# How does the n = 3 shell of hydrogen respond to changes of charge, mass and potential?

Separating the hydrogen problem in parabolic coordinates gives the Bohr formula and nine states for $n=3$. Can that solution predict the sign and size of the level shifts if I change one thing at a time?

1. The nuclear charge goes from $Z=1$ to $Z=3$.
2. The fixed nucleus becomes a moving proton.
3. A uniform electric field of 5000 V/cm is applied along $+z$.
4. A repulsive potential $g/\rho^2$ is added, where $\rho$ is the distance from the $z$ axis.

Which of these split the shell?

---

## Answer

Take a nonrelativistic, spinless electron and a fixed point nucleus. In atomic units (hartree, Bohr radius $a_0$), with field $F$ and $g\ge0$,

$$H=-\tfrac12\nabla^2-\frac Zr+Fz+\frac g{\rho^2}.$$

Shifts are measured from the case $Z=1$, $F=g=0$.

### The separation

Put $\xi=r+z$ and $\eta=r-z$, so that $\rho^2=\xi\eta$ and, with azimuth $\phi$,

$$\nabla^2=\frac4{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac1{\xi\eta}\,\partial_\phi^2 .$$

Insert $\psi=f_1(\xi)f_2(\eta)e^{im\phi}$, with integer $m$, and multiply $(H-E)\psi=0$ by $-(\xi+\eta)/2$. The equation separates into

$$(uf_i')'+\left(\frac{Eu}2-\frac{\mu^2}{4u}\mp\frac{Fu^2}4+\beta_i\right)f_i=0,\qquad \beta_1+\beta_2=Z, \tag{1}$$

where $\mu=\sqrt{m^2+2g}$. The upper sign belongs to $i=1$, $u=\xi$, the lower to $i=2$, $u=\eta$.

For $F=0$, set $E=-\kappa^2/2$ with $\kappa>0$, and $x=\kappa u$. In the variable $\sqrt x$, each equation is the radial equation of a two-dimensional oscillator. Substituting $f_i=x^{\mu/2}e^{-x/2}w$ gives Laguerre's equation,

$$xw''+(\mu+1-x)w'+\left(\frac{\beta_i}\kappa-\frac{\mu+1}2\right)w=0.$$

Require $f_i$ to be bounded at the origin and to decay at infinity. The series for $w$ must then terminate, so

$$w=L_{n_i}^{\mu}(x),\qquad \beta_i=\kappa\left(n_i+\frac{\mu+1}2\right),\qquad n_i=0,1,2,\dots$$

Adding the two constants fixes $\kappa$:

$$Z=\kappa\,(n_1+n_2+\mu+1),\qquad E=-\frac{Z^2}{2(n_1+n_2+\mu+1)^2}. \tag{2}$$

For $g=0$ this is the Bohr formula $E=-Z^2/(2n^2)$, with $n=n_1+n_2+|m|+1$. Each $m$ with $|m|<n$ allows $n-|m|$ pairs $(n_1,n_2)$, and these add up to $n^2$ states. Our shell has nine, at −1.51 eV.

### 1. Larger nuclear charge

**Reasoning.** Stronger attraction lowers the level. Since $\kappa=Z/n$ for every state of the shell, all nine contract together.

**Calculation.** At $Z=3$, the ion Li²⁺, the decay length $1/\kappa$ falls from $3a_0$ to $a_0$. The energy is multiplied by nine and becomes −13.6 eV, a shift of −12.1 eV without splitting.

### 2. Moving nucleus

**Reasoning.** The relative motion has the reduced mass $m_r=m_em_p/(m_e+m_p)<m_e$. A smaller mass increases the kinetic term, so the level rises.

**Calculation.** Equation (2) holds in atomic units built on $m_r$, whose energy unit is $m_r/m_e$ hartree. Hence

$$\Delta E=|E|\,\frac{m_e}{m_e+m_p}.$$

All nine states rise by 0.823 meV, a fraction 5.44 × 10⁻⁴ of the binding energy.

### 3. Electric field

**Reasoning.** A state with $n_1>n_2$ extends farther in $\xi$ than in $\eta$. It therefore lies mainly at $z=(\xi-\eta)/2>0$, where $Fz$ is positive, and it rises. Its mirror image falls. An orbit size of $n^2a_0$ suggests shifts of order $n^2ea_0F$.

**Calculation.** Work to first order in $F$, taking the shifts to be small compared with the gap to the next shell. At fixed $\kappa$ and $m$, each $\beta_i$ is a nondegenerate eigenvalue of (1) with weight $du$, so

$$\delta\beta_i=\pm\frac{F}{4\kappa^2}\langle x^2\rangle_i .$$

The Laguerre recurrence and orthogonality give

$$\langle x^2\rangle_i=6n_i^2+6n_i(\mu+1)+(\mu+1)(\mu+2).$$

With $\mu=|m|$ and $q=n_1-n_2$, the two moments differ by $6nq$. The condition $\beta_1+\beta_2=Z$ becomes

$$Z=\kappa n+\frac{3Fnq}{2\kappa^2}.$$

Thus $\delta\kappa=-3Fq/(2\kappa^2)$, and

$$\Delta E=-\kappa\,\delta\kappa=\frac{3nq}{2Z}F .$$

| $q$ | $(n_1,n_2,m)$ | States | Shift (meV) |
|---|---|---|---|
| $2$ | $(2,0,0)$ | 1 | +0.238 |
| $1$ | $(1,0,\pm1)$ | 2 | +0.119 |
| $0$ | $(1,1,0)$, $(0,0,\pm2)$ | 3 | 0 |
| $-1$ | $(0,1,\pm1)$ | 2 | −0.119 |
| $-2$ | $(0,2,0)$ | 1 | −0.238 |

The shell splits into five equally spaced levels. The largest shift, $9ea_0F$, is a fraction 3.60 × 10⁻⁴ of the gap to $n=4$, which meets the premise.

### 4. Repulsion from the axis

**Reasoning.** The added potential is positive, so every state rises. Near the axis the unperturbed states behave as $\rho^{|m|}$, so larger $|m|$ should mean a smaller shift. For $m=0$ the first-order integral $\langle\rho^{-2}\rangle$ diverges, which suggests a response stronger than linear in $g$.

**Calculation.** Equation (2) already contains $g$: it replaces $n$ by $n+\mu-|m|$. To leading order in small $g$, $\Delta E=Z^2(\mu-|m|)/n^3$, that is,

$$\Delta E\simeq\frac{Z^2\sqrt{2g}}{n^3}\quad(m=0),\qquad \Delta E\simeq\frac{Z^2g}{n^3|m|}\quad(m\ne0).$$

For a model with an assumed $g$ of 0.01 atomic units:

| $\lvert m\rvert$ | States | Leading order (meV) | From (2) (meV) |
|---|---|---|---|
| 0 | 3 | +143 | +133 |
| 1 | 4 | +10.1 | +9.98 |
| 2 | 2 | +5.04 | +5.02 |

The $m=0$ states move 13.3 times as far as those with $|m|=1$. States of equal $|m|$ stay degenerate, because $n_1$ and $n_2$ enter (2) through their sum, so the shell splits into three levels.

The exact shifts from (2) are compared with their leading-order forms in the plot, as functions of $g$ for $n=3$, $Z=1$ and $F=0$. On logarithmic axes the $m=0$ shift starts with slope 1/2 and the other two with slope 1, so the weaker the repulsion, the larger the factor by which the $m=0$ shift exceeds them. The leading order overestimates every shift and fails first for $m=0$, where it is already 7% too high at the table's $g=0.01$.

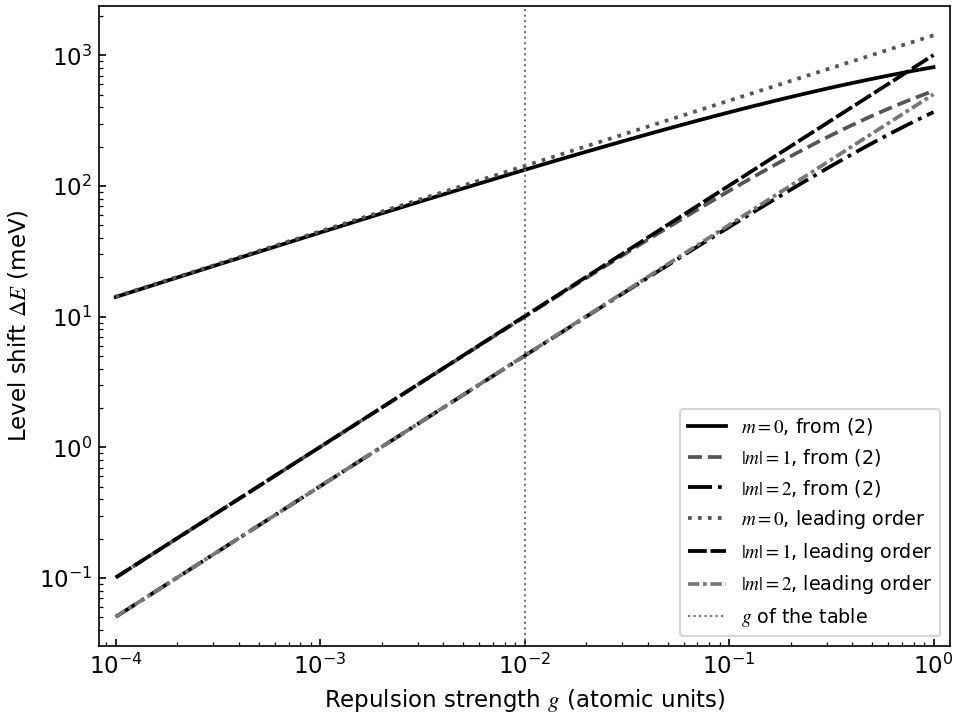

